# Finding a band gap from spin polarisation

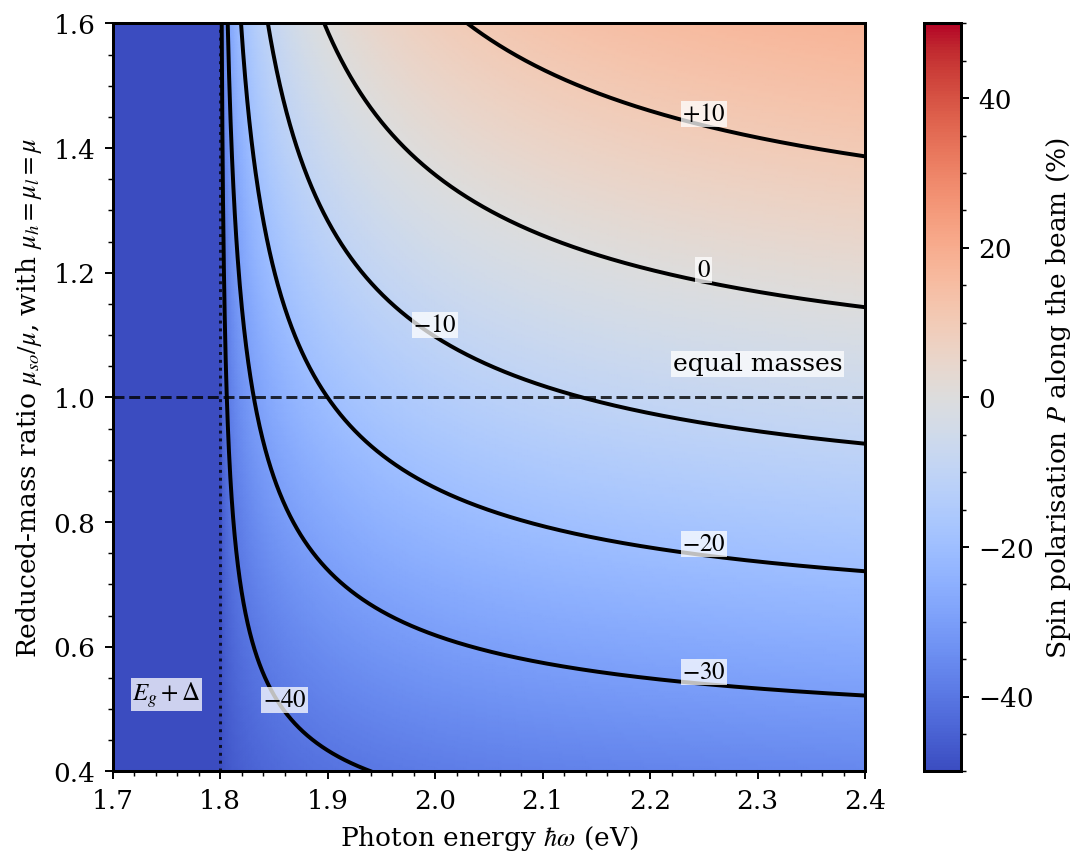

The map shows a parabolic-band model of a GaAs-like crystal excited by circularly polarised light. $P$ is the electrons' net spin polarisation at the moment of excitation, before any relaxation.

Electrons come from three valence bands. Averaged over directions, all three have the same transition strength, but they deliver different spins:

- heavy and light bands: $P=-50\,\%$ each, absorbing from the gap $E_g$ upwards
- split-off band: $P=+100\,\%$, absorbing from $E_g+\Delta$ upwards

Each band contributes in proportion to its density of electron–hole pairs, $g\propto\mu^{3/2}\sqrt{\hbar\omega-E_{\text{edge}}}$, where $\mu$ is its reduced mass and $E_{\text{edge}}$ its absorption edge. The heavy and light bands share one $\mu$; the split-off band has $\mu_{so}$.

**Exercise.** The gap $E_g$ is not marked. Estimate it, and the splitting $\Delta$, from the map.

## Solution

Follow the contour labelled 0. There the spins cancel: two bands at $-\tfrac12$ balance one at $+1$, so all three pair densities are equal. With $r=\mu_{so}/\mu$,

$$r^{3/2}\sqrt{\hbar\omega-(E_g+\Delta)}=\sqrt{\hbar\omega-E_g}.$$

The split-off band starts later, and a larger mass makes up for it. Squaring gives

$$E_g=\hbar\omega-r^3\,[\hbar\omega-(E_g+\Delta)].$$

The dotted line puts $E_g+\Delta$ at 1.8 eV. At $\hbar\omega=2.0$ eV the contour lies at $r\approx1.36$, so $r^3\approx2.5$ and

$$E_g\approx2.0-2.5\times0.2=1.5\ \text{eV},\qquad \Delta\approx0.3\ \text{eV}.$$

A reading error of 0.01 in $r$ shifts the gap by only about 0.01 eV.

**Check with another contour.** Let $w$ be the split-off density divided by that of either other band. Then $P=(w-1)/(w+2)$, and $P=-20\,\%$ requires $w=\tfrac12$. On the dashed line the masses are equal, so $\hbar\omega-E_g$ must be four times $\hbar\omega-1.8$ eV. Read the photon energy where the $-20$ contour crosses that line: it should return the same gap.

The method relies on parabolic, unmixed bands. In real GaAs, both assumptions weaken at these photon energies, so a measured zero of $P$ would not yield the gap this simply.